# Supercooling field of a type I superconductor and the threshold $\kappa$ = 0.417

When the field applied to a type I superconductor is lowered through the thermodynamic critical field $H_c$, the normal state can remain a local minimum of the free energy. The **supercooling field** $H_{sc}$ is the field at which it ceases to be one. It follows from the lowest eigenvalue of the linearised Ginzburg–Landau equation, and that eigenvalue depends on the boundary condition at the surface.

## Premises

We use SI units. The pair has charge $-2e$, with $e>0$, and mass $m$. The applied field $\mathbf H$ is uniform, $\mathbf B=\nabla\times\mathbf A$, and $\boldsymbol\Pi=-i\hbar\nabla+2e\mathbf A$.

**P1. Free energy.** The material is homogeneous and isotropic, and its normal state is nonmagnetic. The Gibbs energy of a sample of volume $V$, measured from the normal state in the same applied field, is

$$
G=\int_V\left[a|\psi|^2+\frac b2|\psi|^4+\frac{|\boldsymbol\Pi\psi|^2}{2m}\right]d^3r+\int_{\text{all space}}\frac{(\mathbf B-\mu_0\mathbf H)^2}{2\mu_0}\,d^3r. \tag{1}
$$

The temperature lies just below $T_c$, with $a\propto T-T_c$ negative and $b$ a positive constant.

**P2. Surface.** A *clean* surface adds no term to (1) and leaves $\psi$ free. Varying $\psi$ there gives $\mathbf n\cdot\boldsymbol\Pi\psi=0$, where $\mathbf n$ is the normal. A *plated* surface is modelled as a nonmagnetic coating that suppresses pairing completely at the boundary, so that $\psi=0$ there.

**P3. Size.** The sample is taken in the limit where its dimensions and radii of curvature are large compared with the lengths $\xi$ and $\lambda$ defined below. Each patch of surface is then treated as a plane.

**P4. No activation.** The sample stays in a local minimum of $G$ for as long as that minimum exists. Thermal escape over a barrier and nucleation at defects are excluded.

## 1. Lengths and fields

In zero field, the uniform minimum of (1) has $|\psi|^2=\psi_0^2=|a|/b$ and energy density $-a^2/2b$. We define $H_c$ by $\mu_0H_c^2/2=a^2/2b$.

A long superconducting region parallel to the field, with $\mathbf B=0$ inside, has the energy density $\mu_0(H^2-H_c^2)/2$. Under P3 its volume energy outweighs the energy of its walls. For $H<H_c$ the normal state is therefore not the global minimum.

The coherence length, the penetration depth and their ratio are

$$
\xi^2=\frac{\hbar^2}{2m|a|},\qquad \lambda^2=\frac{mb}{4\mu_0e^2|a|},\qquad \kappa=\frac\lambda\xi=\frac{m}{e\hbar}\sqrt{\frac{b}{2\mu_0}}.
$$

Since $a$ cancels, $\kappa$ is independent of temperature. Multiplying $\xi$ by $\lambda$ expresses $H_c$ through the two lengths, and we define a second field $H_{c2}$ through $\xi$ alone:

$$
\mu_0H_c=\frac{\hbar}{2\sqrt2\,e\,\xi\lambda},\qquad \mu_0H_{c2}\equiv\frac{\hbar}{2e\xi^2},\qquad H_{c2}=\sqrt2\,\kappa H_c. \tag{2}
$$

"Type I" means $\kappa<1/\sqrt2$, which is the same as $H_{c2}<H_c$.

## 2. Stability as an eigenvalue problem

The normal state has $\psi=0$ and $\mathbf A=\mathbf A_0$, with $\nabla\times\mathbf A_0=\mu_0\mathbf H$. Perturb it by a small $\psi$ and a small $\delta\mathbf A$. Every term that couples the two contains two factors of $\psi$ and at least one of $\delta\mathbf A$, so it is of third or higher order. To second order,

$$
G_2=\int_V\left[\frac{|\boldsymbol\Pi_0\psi|^2}{2m}-|a||\psi|^2\right]d^3r+\int\frac{(\nabla\times\delta\mathbf A)^2}{2\mu_0}\,d^3r,
$$

where $\boldsymbol\Pi_0$ contains $\mathbf A_0$. The last integral is non-negative, so the first decides stability. By the Rayleigh–Ritz principle, the first is positive for every nonzero $\psi$ if the lowest eigenvalue of

$$
\frac{\boldsymbol\Pi_0^2}{2m}\psi=E\psi, \tag{3}
$$

with the boundary condition of P2, exceeds $|a|$. If that eigenvalue is below $|a|$, its eigenfunction lowers $G$ and the normal state is unstable.

Introduce the magnetic length $\ell$ and a dimensionless eigenvalue $\varepsilon$:

$$
\ell^2=\frac{\hbar}{2e\mu_0H},\qquad E=\varepsilon\,\frac{\hbar^2}{2m\ell^2}.
$$

Then $E/|a|=\varepsilon\,\xi^2/\ell^2=\varepsilon H/H_{c2}$. An infinite medium or a half-space has no length of its own, so $\varepsilon$ does not depend on $H$. Each mode thus has an *eigenfield* $H_{c2}/\varepsilon$, at which $E=|a|$ and below which the mode lowers the energy. A decreasing field meets the largest eigenfield first:

$$
H_{sc}=\frac{H_{c2}}{\varepsilon_{\min}}, \tag{4}
$$

where $\varepsilon_{\min}$ is the bottom of the spectrum.

To find it, take $\mathbf H$ along $z$ and $\mathbf A_0=(0,\mu_0Hx,0)$. A surface, if present, is the plane $x=0$, with the sample at $x>0$. The coefficients of (3) do not depend on $y$ or $z$, so we put $\psi=f\,e^{i(k_yy+k_zz)}$ with $f$ a function of $x$. A nonzero $k_z$ adds $k_z^2\ell^2$ to $\varepsilon$, so the lowest mode has $k_z=0$. With $s=x/\ell$ and $s_0=-k_y\ell$, equation (3) becomes

$$
-f''+(s-s_0)^2f=\varepsilon f. \tag{5}
$$

This is a harmonic oscillator whose centre $s_0$ is a free parameter.

## 3. The bulk and the plated surface

On the whole line, (5) has the eigenvalues $1,3,5,\dots$ for any $s_0$, and the ground state is $e^{-(s-s_0)^2/2}$. The bulk therefore becomes unstable at $H_{c2}$.

A plated surface cannot lower this eigenvalue. For any vector potential, $[\Pi_x,\Pi_y]=-2ie\hbar B_z$, which gives

$$
\Pi_x^2+\Pi_y^2=(\Pi_x+i\Pi_y)(\Pi_x-i\Pi_y)+2e\hbar B_z.
$$

Multiply by $\psi^*$ and integrate by parts. The boundary terms vanish if $\psi=0$ on the surface, and they cancel over one cell of a periodic bulk state. The product on the right becomes $\int|(\Pi_x-i\Pi_y)\psi|^2\,d^3r\ge0$. Adding the non-negative $z$ part of the kinetic energy, we obtain

$$
\int|\boldsymbol\Pi\psi|^2\,d^3r\ \ge\ 2e\hbar\int B_z|\psi|^2\,d^3r. \tag{6}
$$

For $B_z=\mu_0H$, this states that $\varepsilon\ge1$. The bound is approached by moving the Gaussian deep into the sample, $s_0\to\infty$, where its value at the surface tends to zero. Hence $\varepsilon_{\min}=1$, and

$$
H_{sc}^{\text{plated}}=H_{c2}=\sqrt2\,\kappa H_c. \tag{7}
$$

## 4. A clean surface parallel to the field

Since $A_{0x}=0$, the clean boundary condition reads $f'(0)=0$. Let $\varepsilon(s_0)$ be the lowest eigenvalue of (5) on $s>0$, with $f$ real and $\int_0^\infty f^2ds=1$.

**Slope of the eigenvalue.** The Hellmann–Feynman theorem gives

$$
\frac{d\varepsilon}{ds_0}=-2\int_0^\infty(s-s_0)f^2\,ds.
$$

To evaluate the integral, multiply (5) by $2f'$ and integrate from $0$ to $\infty$. The term $-2f'f''$ contributes $f'(0)^2=0$. Integrating the remaining terms by parts leaves

$$
-(s_0^2-\varepsilon)f(0)^2-2\int_0^\infty(s-s_0)f^2\,ds=0.
$$

Therefore

$$
\frac{d\varepsilon}{ds_0}=(s_0^2-\varepsilon)\,f(0)^2. \tag{8}
$$

Here $f(0)\ne0$, because a solution of (5) with $f(0)=f'(0)=0$ vanishes identically.

**Location of the minimum.** At $s_0=0$ the Gaussian satisfies the boundary condition, so $\varepsilon(0)=1$. For $s_0<0$ the potential is larger at every point of the half-line, so $\varepsilon>1$.

By (8), the slope at $s_0=0$ is negative. As $s_0$ grows, $\varepsilon$ falls below $1$ while $s_0^2$ rises, and the two meet at some $s_0<1$. At any stationary point with $s_0>0$, differentiating (8) gives $d^2\varepsilon/ds_0^2=2s_0f(0)^2>0$. Every such point is a minimum, and two minima would need a maximum between them. There is thus a single minimum, and its value $\Theta_0$ obeys

$$
\Theta_0=s_0^2<1. \tag{9}
$$

**Value of the minimum.** Put $u=s-s_0$ and $p=(1-\varepsilon)/4$. The substitution $f=e^{-u^2/2}w$ turns (5) into Kummer's equation in the variable $u^2$, with parameters $p$ and $1/2$. In terms of Kummer's function $M$, the solution that decays as $u\to+\infty$ is, up to normalisation,

$$
f=e^{-u^2/2}\left[\frac{M(p,\tfrac12,u^2)}{\Gamma(p+\tfrac12)}-\frac{2u\,M(p+\tfrac12,\tfrac32,u^2)}{\Gamma(p)}\right]. \tag{10}
$$

The growing parts of the two terms cancel, leaving $f\propto u^{-2p}e^{-u^2/2}$ at large $u$. To differentiate (10) we use

$$
\frac{d}{du}M(p,\tfrac12,u^2)=4pu\,M(p+1,\tfrac32,u^2),\qquad \frac{d}{du}\left[u\,M(p+\tfrac12,\tfrac32,u^2)\right]=M(p+\tfrac12,\tfrac12,u^2).
$$

Setting $f'=0$ at $u=-s_0$ and inserting (9), so that $p=(1-s_0^2)/4$, gives one equation for $s_0$:

$$
\frac{s_0\left[M(p,\tfrac12,s_0^2)-4p\,M(p+1,\tfrac32,s_0^2)\right]}{\Gamma(p+\tfrac12)}=\frac{2\left[M(p+\tfrac12,\tfrac12,s_0^2)-s_0^2\,M(p+\tfrac12,\tfrac32,s_0^2)\right]}{\Gamma(p)}. \tag{11}
$$

By Sturm interlacing, the excited levels with $f'(0)=0$ lie above the lowest level with $f(0)=0$, which is at least $1$ by (6). A root with $0<s_0<1$ therefore belongs to the lowest level. Solving (11) numerically gives

$$
s_0=0.76818,\qquad \Theta_0=0.59011.
$$

The corresponding eigenfield is the surface nucleation field,

$$
H_{c3}=\frac{H_{c2}}{\Theta_0}=1.695\,H_{c2}. \tag{12}
$$

At this field $\ell=\sqrt{\Theta_0}\,\xi$, and the oscillator centre lies at the depth $s_0\ell=\Theta_0\xi$.

A single dip, reaching $\Theta_0$ = 0.590 at $s_0$ = 0.768, marks the clean surface when the lowest eigenvalue of (5) is plotted against the oscillator centre $s_0$. For a plated surface the eigenvalue instead falls from $3$ at $s_0=0$ and never drops below the bulk value $1$. Both curves approach $1$ as the centre moves deep into the sample, but only the clean surface has modes with $\varepsilon<1$, whose eigenfields lie above $H_{c2}$.

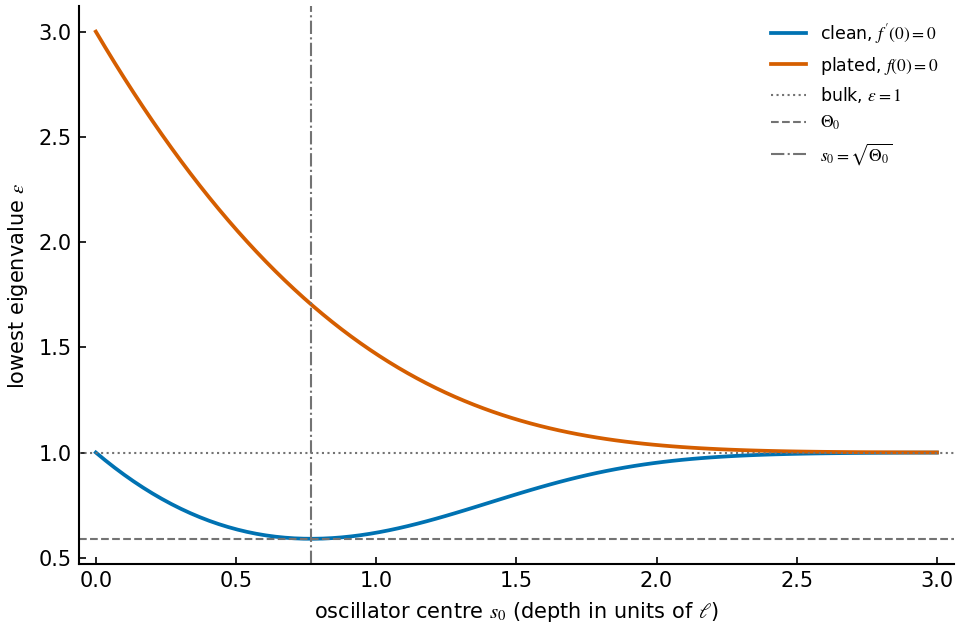

## 5. Tilted surfaces and the sphere

A closed surface meets the field at all angles, so we must check that no other orientation has a lower eigenvalue. Let the field make an angle $\theta$ with the plane $x=0$, and take $\mathbf A_0=\mu_0H\,(0,\,x\cos\theta-z\sin\theta,\,0)$. For $\theta\neq0$, a shift of $z$ removes $k_y$.

With $\zeta=z/\ell$ and $v=s\cos\theta-\zeta\sin\theta$, the operator in (3) becomes $-\partial_s^2-\partial_\zeta^2+v^2$ in units of $\hbar^2/2m\ell^2$. Writing $v^2=v^2\cos^2\theta+v^2\sin^2\theta$ splits it into

$$
\left[-\partial_s^2+\cos^4\theta\,(s-\zeta\tan\theta)^2\right]+\left[-\partial_\zeta^2+\sin^4\theta\,(\zeta-s\cot\theta)^2\right].
$$

At fixed $\zeta$, the first bracket is the half-line problem of Section 4 in the variable $s\cos\theta$, multiplied by $\cos^2\theta$. It is bounded below by $\Theta_0\cos^2\theta$. At fixed $s$, the second bracket is an oscillator on the whole line with lowest eigenvalue $\sin^2\theta$. Adding the bounds,

$$
\varepsilon\ \ge\ \Theta_0\cos^2\theta+\sin^2\theta\ \ge\ \Theta_0.
$$

The instability therefore begins where the field is tangent to the surface. On a sphere, that is the equator.

By P1 the normal sphere has no magnetisation, so the field at its equator is the applied field and no demagnetising factor enters. Equations (2), (4) and (12) give

$$
\boxed{H_{sc}^{\text{clean}}=H_{c3}=\frac{\sqrt2}{\Theta_0}\,\kappa H_c=2.40\,\kappa H_c.} \tag{13}
$$

## 6. The threshold and the surface sheath

The normal state supercools if it is still locally stable below $H_c$, that is, if $H_{sc}<H_c$. For a plated sample, (7) shows that this holds throughout the type I range. For a clean sample, (13) requires

$$
\boxed{\kappa<\kappa^*=\frac{\Theta_0}{\sqrt2}=0.417.} \tag{14}
$$

Now take a clean sample with $\kappa^*<\kappa<1/\sqrt2$, in a field $H_c<H<H_{c3}$. The surface mode has $G_2<0$, so at small amplitude it makes $G$ negative. The equilibrium state must have $\psi\ne0$.

To see that the bulk stays normal, we bound the full functional (1). Define $\rho=|\psi|^2/\psi_0^2$, $\tilde B=B_z/\mu_0H_c$ and $\tilde H=H/H_c$, and measure energy densities in units of $\mu_0H_c^2=a^2/b$.

For a state that is periodic or vanishes at the surface, (6) says that the kinetic energy is at least $\int\tilde B\rho\,d^3r/(\sqrt2\kappa)$. The kinetic energy is non-negative and $\sqrt2\kappa<1$, so it is also at least $\int\tilde B\rho\,d^3r$. Dropping the non-negative field energy of the exterior and of the transverse components gives

$$
\frac{G}{\mu_0H_c^2}\ge\int\left[-\rho+\frac{\rho^2}{2}+\tilde B\rho+\frac{(\tilde B-\tilde H)^2}{2}\right]d^3r=\int\left[\frac{(\rho+\tilde B-\tilde H)^2}{2}+(\tilde H-1)\rho\right]d^3r.
$$

For $H>H_c$ the right side is positive unless $\rho$ vanishes. No such bulk state can compete with the normal state, and the gain in energy comes from the surface. The resulting superconducting layer on a normal interior is the **surface sheath**. At onset its profile is (10), which decays over a depth of order $\xi$.

For a clean sample in a decreasing field, the three ranges of $\kappa$ are as follows.

| Range of $\kappa$ | Order of fields | Consequence |
|---|---|---|
| $\kappa<0.417$ | $H_{c2}<H_{c3}<H_c$ | The normal state is metastable for $H_{c3}<H<H_c$. |
| $0.417<\kappa<0.707$ | $H_{c2}<H_c<H_{c3}$ | The bulk is type I and carries a sheath for $H_c<H<H_{c3}$. |
| $\kappa>0.707$ | $H_c<H_{c2}<H_{c3}$ | The bulk is type II, and both instabilities lie above $H_c$. |

The same results describe cooling at fixed field. By P1, $H_c\propto T_c-T$, and the ratio $r=H_{sc}/H_c$ does not depend on temperature. Let $T_{eq}$ be the temperature at which $H_c=H$, and $T_{sc}$ the one at which $rH_c=H$. Then

$$
T_c-T_{sc}=\frac{T_c-T_{eq}}{r}. \tag{15}
$$

## 7. Illustration: a model of a tin microsphere

We represent a tin microsphere by a model sphere with an assumed radius $R$ = 25 µm. At the working temperature we assume $\xi$ = 500 nm and $\lambda$ = 75 nm. The numbers below belong to this model and are not measured properties of tin.

The ratio $R/\xi$ is 50, and we apply the planar limit P3. The model has $\kappa$ = 0.15, which is below $\kappa^*$, so the sphere supercools with either surface. Equation (2) gives $\mu_0H_c$ = 6.21 mT, and (7), (13) and (15) give the following values.

| Surface | $\mu_0H_{sc}$ (mT) | $H_{sc}/H_c$ | $(T_c-T_{sc})/(T_c-T_{eq})$ |
|---|---|---|---|
| Clean | 2.23 | 0.359 | 2.78 |
| Plated | 1.32 | 0.212 | 4.71 |

On the clean sphere, the unstable mode is a belt around the equator. Its magnetic length is 384 nm, and its oscillator centre lies 295 nm below the surface.

We can compare the normal sphere with the fully superconducting one. A sphere that expels the field has demagnetising factor $1/3$ and magnetisation $-3H/2$. Its magnetic energy per volume is $\int_0^H\tfrac32\mu_0H'\,dH'=\tfrac34\mu_0H^2$, so

$$
\frac GV=\frac{\mu_0}{4}\left(3H^2-2H_c^2\right).
$$

This is negative for $H<\sqrt{2/3}\,H_c$, which corresponds to 5.07 mT. Both supercooling fields lie below that value. When the clean model sphere reaches its stability limit at 2.23 mT, the fully superconducting state is already lower in energy by a fraction 0.806 of the condensation energy $\mu_0H_c^2V/2$. Plating the sphere lowers the stability limit by the factor $\Theta_0$, to 1.32 mT.